# Stationary facets in simultaneous deposition and sputtering

A glass film grows between metal lines while vertical ions sputter it. Some tilted surfaces may then stand still or recede although the flat film grows. The criterion is

$$\frac{D}{S_0}\le M,\qquad M=\max_{0\le\theta<\pi/2}\,y(\theta)\cos\theta .$$

The problems below derive it, evaluate $M$ for a yield law, and use it to protect the top corners of aluminium lines.

**Conventions and premises**

- $\theta$ is the angle between the outward surface normal and the vertical. The film top and the gap floor have $\theta=0$; a vertical sidewall has $\theta=\pi/2$.
- All rates are velocities along the surface normal, positive when film is gained.
- $D>0$ is the gross deposition rate, the rate without the sputter loss. It is the same on every surface element.
- Ions travel vertically downward with a uniform flux. Each surface element with $\theta<\pi/2$ sees them unshadowed.
- $S_0>0$ is the sputter rate of a horizontal surface, and $y(\theta)$ is the sputter yield divided by its value at normal incidence, so $y(0)=1$.
- Sputtered material leaves the structure, and reflected ions are left out.

## Problem 1. Sputter rate of a tilted surface

Let $J$ be the number of ions per unit time and unit horizontal area, $Y_0$ the number of film units removed per ion at normal incidence, and $\Omega$ the film volume per unit. Find the sputter rate at angle $\theta$.

### Solution

A surface element of area $dA$ covers the horizontal area $dA\cos\theta$. It therefore receives $J\cos\theta\,dA$ ions per unit time. Each ion removes $Y_0\,y(\theta)$ units, hence the volume $\Omega Y_0\,y(\theta)$. Division by $dA$ gives the normal velocity of removal,

$$S(\theta)=\Omega J Y_0\,y(\theta)\cos\theta=S_0\,y(\theta)\cos\theta,\qquad S_0=\Omega JY_0 .$$

The projection factor can be tested on a circular arc of radius $\rho$ that runs from $\theta=0$ to $\theta=\theta_1$. Per unit length along the line, it receives

$$\int_0^{\theta_1}J\cos\theta\;\rho\,d\theta=J\rho\sin\theta_1 ,$$

which is $J$ times the horizontal width of the arc, as conservation of ions requires.

The two angular factors compete. The yield factor $y$ describes what one ion does; the factor $\cos\theta$ describes how many ions arrive per unit of film surface. The product decides the rate, so it gets its own symbol:

$$g(\theta)=y(\theta)\cos\theta,\qquad g(0)=1 .$$

## Problem 2. Net rate and the ratio read from flat films

Write the net normal velocity. Then express $r=D/S_0$ by two rates of a flat film: the net growth rate $R$ with deposition and sputtering both on, and the sputter rate $S_0$ with deposition off. Assume that the ions act alike in both runs.

### Solution

Gain minus loss is

$$V(\theta)=D-S_0\,g(\theta)=S_0\,[\,r-g(\theta)\,].$$

On a flat film $g(0)=1$, so $R=D-S_0$. Hence

$$D=R+S_0,\qquad r=\frac{D}{S_0}=1+\frac{R}{S_0}.$$

The numerator of $r$ is the gross rate. Using the net rate $R$ in its place would lower the ratio by one and shift the criterion by the same amount.

A flat film grows if $r>1$. This says nothing yet about tilted surfaces, for which $g$ may exceed one.

## Problem 3. The criterion

Let $y$ be continuous on $0\le\theta<\pi/2$, and let $g(\theta)\to0$ as $\theta\to\pi/2$. Show that an orientation with $V\le0$ exists if and only if $r\le M$. Show that the same condition decides whether an orientation with $V=0$ exists.

### Solution

Set $g(\pi/2)=0$. Then $g$ is continuous on a closed interval and attains its maximum $M$ at some angle $\theta_*$. Since $g(0)=1$, we have $M\ge1$, so $\theta_*<\pi/2$.

*Necessity.* If $V(\theta)\le0$ at some angle, then $r\le g(\theta)\le M$.

*Sufficiency.* If $r\le M$, then $V(\theta_*)=S_0(r-M)\le0$.

*Zero growth.* Suppose $r\le M$. At $\theta_*$ the velocity is zero or negative, while $V\to D>0$ as $\theta\to\pi/2$. By the intermediate value theorem, $V$ vanishes somewhere in $\theta_*\le\theta<\pi/2$. Conversely, a zero of $V$ is a case of $V\le0$ and needs $r\le M$.

For $M>1$ the regimes are:

| Ratio | Flat film | Tilted surfaces |
|---|---|---|
| $r<1$ | recedes | some recede |
| $1<r<M$ | grows | some recede |
| $r=M$ | grows | the slowest stand still |
| $r>M$ | grows | all grow |

In the second row $V$ is positive at $\theta=0$, negative at $\theta_*$, and positive near $\pi/2$. There is then a stationary orientation on each side of $\theta_*$.

## Problem 4. The maximum for a yield law

Take the Yamamura form of the angular yield with parameters $f>1$ and $\Sigma>0$,

$$y=u^{f}e^{-\Sigma(u-1)},\qquad u=\frac1{\cos\theta}\ge1 .$$

Find $M$ and $\theta_*$. Compare $\theta_*$ with the angle of maximum yield.

### Solution

The projection factor removes one power of $u$:

$$g=u^{f-1}e^{-\Sigma(u-1)},\qquad \frac{d\ln g}{du}=\frac{f-1}{u}-\Sigma .$$

The derivative falls with $u$ and vanishes at $u_*=(f-1)/\Sigma$. If $f-1>\Sigma$, this point lies at $u_*>1$ and is the maximum:

$$\cos\theta_*=\frac{\Sigma}{f-1},\qquad M=\left(\frac{f-1}{\Sigma}\right)^{f-1}e^{-(f-1)+\Sigma}.$$

If $f-1\le\Sigma$, then $g$ falls from the start, and $M=1$ at $\theta=0$. In that case no ratio gives a growing flat film together with a stationary facet.

For $f-1>\Sigma$ the logarithm can be written as

$$\ln M=\Sigma\,(u_*\ln u_*-u_*+1).$$

The bracket is zero at $u_*=1$ and has derivative $\ln u_*>0$ beyond it. Hence $M>1$, and the window $1<r\le M$ is open.

The yield itself peaks where $f/u=\Sigma$, so $\cos\theta_y=\Sigma/f$. This cosine is smaller than $\cos\theta_*$. The orientation that loses film fastest is therefore less steep than the one with the largest yield per ion.

## Problem 5. The range of receding orientations

Use the yield law of Problem 4 with $f-1>\Sigma$ and $1<r<M$. Find the equation for the two stationary orientations and their separation as $r\to M$.

### Solution

Measure $u$ from the maximum by $u=u_*(1+\delta)$ with $\delta>-1$. Because $\Sigma u_*=f-1$,

$$\ln g=\ln M+(f-1)\,[\ln(1+\delta)-\delta].$$

Stationarity, $g=r$, becomes

$$\ln\frac Mr=(f-1)\,[\delta-\ln(1+\delta)].$$

The right side is zero at $\delta=0$, strictly convex, and unbounded toward both ends of its interval. It therefore gives one root $\delta_-<0$ and one root $\delta_+>0$. The lower root has $u>1$ because $g(0)=1<r$. Orientations between the roots recede; those outside grow.

For small $\delta$ the bracket is $\delta^2/2$ to leading order. As $r\to M$ from below,

$$\delta_\pm\simeq\pm\sqrt{\frac{2\ln(M/r)}{f-1}} .$$

The range closes as a square root, and the two stationary orientations merge at $\theta_*$.

## Problem 6. A chamfer on a line corner

Place the origin at the top corner of a metal line, with $x$ pointing into the gap and $z$ upward. Describe the film by three planes: its top at $z=a$, its sidewall at $x=b$, and a chamfer $x\sin\theta+z\cos\theta=q$. Each plane moves parallel to itself with its own $V$. Find the length of the chamfer in the $xz$ plane and its rate of change.

### Solution

The chamfer meets the sidewall and the top at

$$\left(b,\frac{q-b\sin\theta}{\cos\theta}\right),\qquad \left(\frac{q-a\cos\theta}{\sin\theta},a\right).$$

Its horizontal extent is the difference of the $x$ values, and this equals the length times $\cos\theta$. Thus

$$\ell=\frac{a\cos\theta+b\sin\theta-q}{\sin\theta\cos\theta},$$

valid while the numerator is positive. The planes move with

$$\dot a=D-S_0,\qquad \dot b=D,\qquad \dot q=D-S_0g(\theta),$$

so that

$$\dot\ell=\frac{D(\sin\theta+\cos\theta-1)+S_0\,[g(\theta)-\cos\theta]}{\sin\theta\cos\theta}.$$

For $0<\theta<\pi/2$ the first bracket is positive. At $\theta_*$ the second is $M-\cos\theta_*$, also positive. The chamfer at $\theta_*$ thus lengthens for every $r$, including $r>M$. A lengthening facet is no proof of net erosion; the sign of $\dot q$ decides whether the film over the corner becomes thinner.

## Problem 7. How thick must a liner be?

Two lines are separated by a gap $s$. A liner of the same glass, of thickness $L<s/2$, is first deposited uniformly without sputtering. A fill step with $1<r<M$ then runs until the vertical sidewalls meet. Find the liner thickness that keeps the metal corner covered to the end of this step, in the three-plane model with the chamfer at $\theta_*$.

### Solution

The liner surface near the corner is an arc of radius $L$ about the corner. Each tangent plane of this arc starts at the distance $L$ from the corner. Since $V(\theta)\ge V(\theta_*)$, the plane at $\theta_*$ comes closest to the metal. Replace the arc by this plane, so that $a=b=q=L$ at the start.

Each sidewall advances at $D$ through the distance $s/2-L$. The step lasts

$$\tau=\frac{s/2-L}{D}.$$

At its end the chamfer is at the distance

$$q(\tau)=L+(D-S_0M)\tau=L-\left(\frac Mr-1\right)\left(\frac s2-L\right)$$

from the corner. The corner is the point of the metal farthest along the chamfer normal, so $q\ge0$ keeps the metal behind the chamfer. Collecting the terms in $L$ gives

$$L\ge L_{\min}=\frac s2\left(1-\frac rM\right).$$

The required thickness goes to zero at $r=M$, the limit found in Problem 3.

Two conditions keep the three planes in place. The lower end of the chamfer must stay above the gap floor, and its upper end must stay short of the middle of the line. For line height $H$ and line width $w$ they read

$$\frac{q-b\sin\theta_*}{\cos\theta_*}>-H+a,\qquad \frac{q-a\cos\theta_*}{\sin\theta_*}>-\frac w2 .$$

Here the floor has risen by the same amount $a$ as the top. During the step $q$ falls while $a$ and $b$ rise, so both conditions are tightest at $t=\tau$.

## Problem 8. Fluorinated silicate glass between aluminium lines

Treat a model fluorinated silicate glass with assumed yield parameters $f=$ 4 and $\Sigma=$ 1.8. The aluminium lines are 600 nm high and 300 nm wide, with gaps of 300 nm. The liner is 20 nm thick.

Flat-film readings set for this exercise are:

- sputter rate with deposition off: 2.5 nm/s;
- net growth rate in the fill step: 0.6 nm/s;
- net growth rate in the following cap step, with the same ion bombardment: 5 nm/s.

Decide whether each step has receding facets, and whether the metal stays covered.

### Solution

**Threshold.** Problem 4 gives $M=$ 1.394 at $\theta_*=$ 53.1 degrees. The yield per ion peaks at 63.3 degrees.

**Ratios.** Problem 2 turns the readings into gross rates:

| Quantity | Fill step | Cap step |
|---|---|---|
| $D$ (nm/s) | 3.10 | 7.50 |
| $r=D/S_0$ | 1.24 | 3 |
| $V(\theta_*)$ (nm/s) | −0.386 | 4.01 |

The fill step satisfies $1<r<M$: the flat film grows while some facets recede. The cap step has $r>M$, so every orientation grows.

**Receding orientations in the fill step.** The two roots of Problem 5 correspond to 36.4 degrees and 62.7 degrees. Surfaces at these angles are stationary, and surfaces between them recede.

The plot below shows $g(\theta)$ for $f=$ 4 and $\Sigma=$ 1.8, with horizontal lines at its maximum $M$ and at the fill-step ratio $r=$ 1.24. The curve crosses the line at $r$ at the two stationary orientations and lies above it between them, where the film recedes. A line above $M$ would not meet the curve, so every orientation would grow.

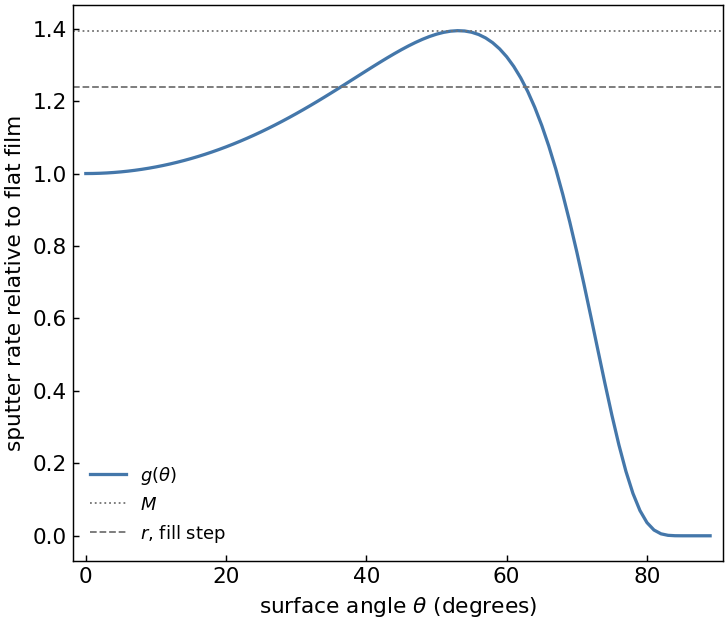

**Cover on the corner.** The sidewalls meet after $\tau=$ 41.9 s. The liner condition requires

$L_{\min}=$ 16.6 nm,

which is less than the liner provided. At the end of the fill step, the chamfer is still 3.81 nm from the metal corner.

**Geometry at the end of the fill step.** The lower end of the chamfer is at $z=$ −194 nm, above the floor at $z=$ −555 nm. Its upper end is at $x=$ −29.1 nm, short of the line middle at $x=$ −150 nm. Both conditions of Problem 7 hold.

**Cap step.** With $r>M$, the plane at $\theta_*$ moves away from the metal, and so does every other film plane. The cover left by the fill step therefore thickens.

In this model, the aluminium corner stays covered through both steps. The liner supplies the film that the fill step removes, and the change to $r>M$ ends the removal.